# Largest gap that closes safely below the Paschen minimum

**Problem.** A bare conducting plate of area $A$ hangs on a spring of stiffness $k$ at a rest gap $g$ from a fixed electrode, in a gas at pressure $p$. Find a bound on $g$ below which the plate can be pulled in without reaching any Paschen breakdown voltage. Determine when this bound is the largest possible, and evaluate it for a silicon plate in a model of carbon dioxide.

## Premises and conventions

1. **Mechanics.** The plate is rigid and stays parallel to the electrode. Its displacement $x$ is counted toward the electrode, so the instantaneous gap is $d=g-x$. The spring force is $-kx$. The plate has mass $m$ and a constant viscous damping coefficient $b>0$.
2. **Field.** Both surfaces are equipotentials without a dielectric coating. The gas has permittivity $\varepsilon_0$ and carries no space charge. The field is uniform, $E=V/d$, and fringing fields are left out.
3. **Drive.** An ideal source raises the voltage $V$ from zero so slowly that the plate follows its stable equilibrium as long as one exists. The voltage rises to a final value $V_a$ and is held there.
4. **Gas.** An electron makes $\alpha=A_1p\,\exp(-Bp/E)$ ionisations per unit length, where $A_1$ and $B$ are the Townsend constants. Each positive ion returns to the cathode and releases on average $\gamma$ electrons. The positive quantities $A_1$, $B$ and $\gamma$ do not depend on gap or voltage. The model contains no other gain or loss of electrons, such as field emission or attachment.
5. **Safety.** Breakdown means that the electron avalanches sustain themselves, as judged from the instantaneous $V$ and $d$. A closure is called *safe* if this happens at no gap $0<d\le g$ on the way to contact.

The letter $e$ denotes the base of natural logarithms. The results hold under these five premises.

## Step 1. Force at fixed voltage

The capacitance is $C=\varepsilon_0A/(g-x)$. When the plate moves at fixed voltage and the capacitance changes by $\delta C$, the field energy changes by $\tfrac12V^2\delta C$. The source delivers the charge $V\delta C$ and so loses the energy $V^2\delta C$. The potential energy of spring, field and source together is therefore, up to a constant,

$$U(x)=\frac12kx^2-\frac{\varepsilon_0AV^2}{2(g-x)}.$$

The net force toward the electrode is

$$F=-\frac{\partial U}{\partial x}=\frac{\varepsilon_0AV^2}{2(g-x)^2}-kx .$$

With the dimensionless displacement and load

$$\xi=\frac xg,\qquad \lambda=\frac{\varepsilon_0AV^2}{2kg^3},$$

it becomes

$$F=kg\,\frac{\lambda-\xi(1-\xi)^2}{(1-\xi)^2}.\tag{1}$$

## Step 2. Pull-in voltage

By (1), an equilibrium satisfies

$$\lambda=\xi(1-\xi)^2.\tag{2}$$

It is stable if the curvature of $U$ is positive. Differentiating at fixed $V$ and then inserting (2) gives

$$\frac{\partial^2U}{\partial x^2}=k\left[1-\frac{2\lambda}{(1-\xi)^3}\right]=k\,\frac{1-3\xi}{1-\xi}.$$

The equilibrium is thus stable for $\xi<1/3$ and unstable for $1/3<\xi<1$. The right side of (2) has the derivative $(1-\xi)(1-3\xi)$, so along the stable branch it rises from $0$ to $4/27$. The factorisation

$$\frac4{27}-\xi(1-\xi)^2=\left(\frac13-\xi\right)^2\left(\frac43-\xi\right)\ge0\qquad(0\le\xi<1)\tag{3}$$

shows that no equilibrium exists for $\lambda>4/27$. The stable branch therefore ends at $\lambda=4/27$, where the gap is $d=2g/3$. Solving the definition of $\lambda$ for $V$ gives the pull-in voltage

$$V_{\rm PI}=\sqrt{\frac{8kg^3}{27\,\varepsilon_0A}}.\tag{4}$$

For $V_a\le V_{\rm PI}$ the plate stays on this branch and the gap does not close.

## Step 3. Above pull-in the gap closes

Let $V_a>V_{\rm PI}$, and let $\lambda_a>4/27$ be the corresponding load. Equations (1) and (3), together with $(1-\xi)^2\le1$, give at every position

$$F\ge F_0=kg\left(\lambda_a-\frac4{27}\right)>0 .$$

Count the time $t$ from the moment at which $V_a$ is reached. The plate is then at rest or moving toward the electrode. Integrating $m\ddot x+b\dot x=F$ with the factor $e^{bt/m}$ gives

$$\dot x(t)\ge\frac{F_0}{m}\int_0^t e^{-b(t-t')/m}\,dt'=\frac{F_0}{b}\left(1-e^{-bt/m}\right).$$

The time integral of the right side grows without bound, so the plate reaches contact in a finite time. After leaving the stable branch it passes through every gap between $2g/3$ and zero, at a voltage between $V_{\rm PI}$ and $V_a$. Breakdown must therefore be examined over this whole range as well as along the stable branch.

## Step 4. Townsend condition

Let one electron leave the cathode. At a distance $z$ from the cathode the mean number of electrons obeys $dn/dz=\alpha n$, so $n=e^{\alpha z}$. The number of ions made in the gap is

$$\int_0^d\alpha\,e^{\alpha z}\,dz=e^{\alpha d}-1 .$$

These ions release

$$\mu=\gamma\left(e^{\alpha d}-1\right)\tag{5}$$

new electrons from the cathode. Successive generations contain $1,\mu,\mu^2,\dots$ starting electrons. They die out for $\mu<1$ and sustain themselves for $\mu\ge1$. By (5), the breakdown condition is

$$\alpha d\ge\Lambda,\qquad \Lambda\equiv\ln\left(1+\frac1\gamma\right).\tag{6}$$

Premise 4 with $E=V/d$ gives the left side as

$$\alpha d=A_1\,pd\,\exp\left(-\frac{B\,pd}{V}\right),\tag{7}$$

which increases with $V$ at fixed $pd$.

## Step 5. Paschen curve and its minimum

If $A_1pd\le\Lambda$, then (7) stays below $\Lambda$ at every finite voltage, and we set the breakdown voltage to infinity. If $A_1pd>\Lambda$, equality in (6) requires $Bpd/V=\ln(A_1pd/\Lambda)$. Breakdown then occurs for $V\ge V_b$, where

$$V_b=\frac{B\,pd}{\ln(A_1pd/\Lambda)}.\tag{8}$$

This is Paschen's law. Write $\ell=\ln(A_1pd/\Lambda)>0$. Since $\partial\ell/\partial(pd)=1/(pd)$,

$$\frac{\partial V_b}{\partial(pd)}=B\,\frac{\ell-1}{\ell^2}.$$

The derivative is negative for $\ell<1$ and positive for $\ell>1$. The global minimum therefore lies at $\ell=1$:

$$(pd)_{\min}=\frac{e\Lambda}{A_1},\qquad V_{\min}=\frac{B}{A_1}\,e\,\ln\left(1+\frac1\gamma\right).\tag{9}$$

The pressure fixes the gap $d_{\min}=(pd)_{\min}/p$ at which the minimum occurs, but it does not enter $V_{\min}$.

The margin below breakdown follows from the same formulas. With $u=d/d_{\min}$, equation (7) reads

$$\alpha d=\Lambda\,u\,\exp\left(1-\frac{uV_{\min}}{V}\right).\tag{10}$$

At fixed $V$ its derivative with respect to $u$ has the sign of $1-uV_{\min}/V$. The maximum is thus at $u=V/V_{\min}$ and equals $\Lambda V/V_{\min}$. Inserting this in (5), we find for all gaps, all pressures and all $V\le V_a$

$$\mu\le\mu_{\max}=\gamma\left[\left(1+\frac1\gamma\right)^{V_a/V_{\min}}-1\right].\tag{11}$$

The bound $\mu_{\max}$ is below $1$ if and only if $V_a<V_{\min}$.

## Step 6. The bound on the gap

By Step 3 the gap closes if $V_a>V_{\rm PI}$. By Step 5 no breakdown voltage is reached if $V_a<V_{\min}$. A final voltage in the window

$$V_{\rm PI}<V_a<V_{\min}\tag{12}$$

does both, and the window exists if and only if $V_{\rm PI}<V_{\min}$. Both voltages are positive, so we may square this inequality and insert (4):

$$\frac{8kg^3}{27\,\varepsilon_0A}<V_{\min}^2 .$$

Solving for $g$ gives the result:

$$\boxed{\,g<g_{\max}=\left[\frac{27\,\varepsilon_0A\,V_{\min}^2}{8k}\right]^{1/3},\qquad V_{\min}=\frac{B}{A_1}\,e\,\ln\left(1+\frac1\gamma\right)\,}\tag{13}$$

A plate with $g<g_{\max}$, driven within the window (12), closes safely at every pressure. Dividing (4) by $V_{\min}$ expresses the lower edge of the window as

$$V_{\rm PI}=V_{\min}\left(\frac{g}{g_{\max}}\right)^{3/2},\tag{14}$$

so the window shrinks to zero as $g$ approaches $g_{\max}$.

## Step 7. When the bound is the largest possible

Condition (13) is sufficient. Whether it is also necessary depends on whether the collapsing plate passes through $d_{\min}$. Define $p_*$ as the pressure at which $d_{\min}=2g_{\max}/3$:

$$p_*=\frac{3\,(pd)_{\min}}{2\,g_{\max}}.\tag{15}$$

**Case $p\ge p_*$.** Take any $g\ge g_{\max}$. Then $2g/3\ge d_{\min}$, so by Step 3 a closing plate passes through $d_{\min}$ at a voltage of at least $V_{\rm PI}$. By (14), $V_{\rm PI}\ge V_{\min}=V_b(d_{\min})$, and the breakdown condition is met. No such gap closes safely with the drive of premise 3. Condition (13) is then necessary as well as sufficient.

**Case $p<p_*$.** Take $g=g_{\max}$ and consider the limiting path on which $V_a$ tends to $V_{\rm PI}=V_{\min}$. For $d>2g/3$ the plate is on the stable branch, where $V<V_{\min}$. For $d\le2g/3$ the gap is smaller than $d_{\min}$, so $V_b>V_{\min}=V$. Hence $\alpha d<\Lambda$ along the whole path, including its ends, where $\alpha d$ tends to zero. The maximum of $\alpha d$ along the path depends continuously on $g$ and $V_a$, so it stays below $\Lambda$ when both are raised by a sufficiently small amount. Some gaps above $g_{\max}$ then close safely too, and (13) is sufficient but not necessary.

## Step 8. Numerical illustration: a silicon plate in carbon dioxide

**Gas and cathode.** The pressure is 100 kPa. Carbon dioxide is represented by a model gas with the assumed constants $A_1$ = 15 Pa⁻¹ m⁻¹ and $B$ = 350 V Pa⁻¹ m⁻¹. The silicon cathode is given the assumed yield $\gamma$ = 0.01. The voltages and gaps below belong to this model and are not measured properties of carbon dioxide or silicon.

**Plate and spring.** The conducting silicon plate is a square of assumed side 500 µm. It hangs on four silicon beams of assumed length $L$ = 500 µm, width $w$ = 20 µm and thickness $h$ = 10 µm, the thickness being measured along the motion. Each is taken as an Euler–Bernoulli beam along a cube axis of the crystal, clamped at one end, guided at the other and free of axial force.

Under uniaxial stress along a cube axis the transverse stresses vanish. Each transverse strain is then $-C_{12}/(C_{11}+C_{12})$ times the axial strain, and Young's modulus is

$$Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values for silicon (Oses 2018), $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, give $Y$ = 130 GPa.

A beam loaded at its end bends into a cubic curve. With $s$ the distance from the clamp, zero slope at both ends and an end displacement $x$, the curve is $y=x\,[3(s/L)^2-2(s/L)^3]$. With the second moment of area $I=wh^3/12$, the bending energy is

$$\frac{YI}{2}\int_0^L\left(\frac{d^2y}{ds^2}\right)^2ds=\frac{6YI}{L^3}\,x^2=\frac12\,\frac{Ywh^3}{L^3}\,x^2 .$$

The four beams together have $k=4Ywh^3/L^3$ = 83.2 N/m.

**Evaluation.**

| Quantity | Equation | Value |
|---|---|---|
| $\Lambda$ | (6) | 4.62 |
| $(pd)_{\min}$ | (9) | 0.836 Pa m |
| $d_{\min}$ | (9), divided by $p$ | 8.36 µm |
| $V_{\min}$ | (9) | 293 V |
| $g_{\max}$ | (13) | 19.7 µm |
| $p_*$ | (15) | 63.6 kPa |

The pressure exceeds $p_*$, so the first case of Step 7 applies.

**A gap below the bound.** For $g$ = 15 µm, equation (4) gives $V_{\rm PI}$ = 194 V. A final voltage $V_a$ = 220 V lies in the window (12). By (11) the factor $\mu$ does not exceed 0.311 anywhere on the path, and the closure is safe.

**A gap above the bound.** For $g$ = 21 µm, the pull-in voltage is 321 V. It lies below the breakdown voltage of the rest gap, which (8) gives as 383 V. The collapsing plate nevertheless passes through $d_{\min}$, where (5) and (10) give $\mu$ = 1.54 already at $V=V_{\rm PI}$. This exceeds $1$, so the closure is not safe.

The closing path for $g=g_{\max}$ just touches the Paschen curve (8) at its minimum, $V_{\min}$ = 293 V, as the plot of voltage against instantaneous gap at $p$ = 100 kPa shows. Each path is read from right to left: it leaves $V=0$ at $d=g$, climbs the stable branch (2) to $d=2g/3$, and then runs level at $V_{\rm PI}$ during the collapse, in the limit where $V_a$ tends to $V_{\rm PI}$. The path for $g$ = 15 µm stays below the Paschen curve, while that for $g$ = 21 µm crosses it during the collapse, before reaching $d_{\min}$.

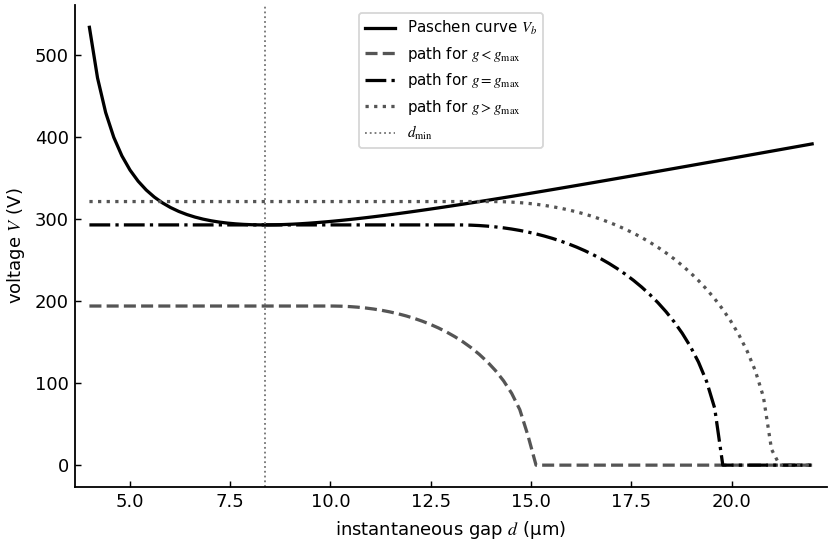

The model plate at 100 kPa can therefore be closed safely if and only if its rest gap is smaller than $g_{\max}$ = **19.7 µm**.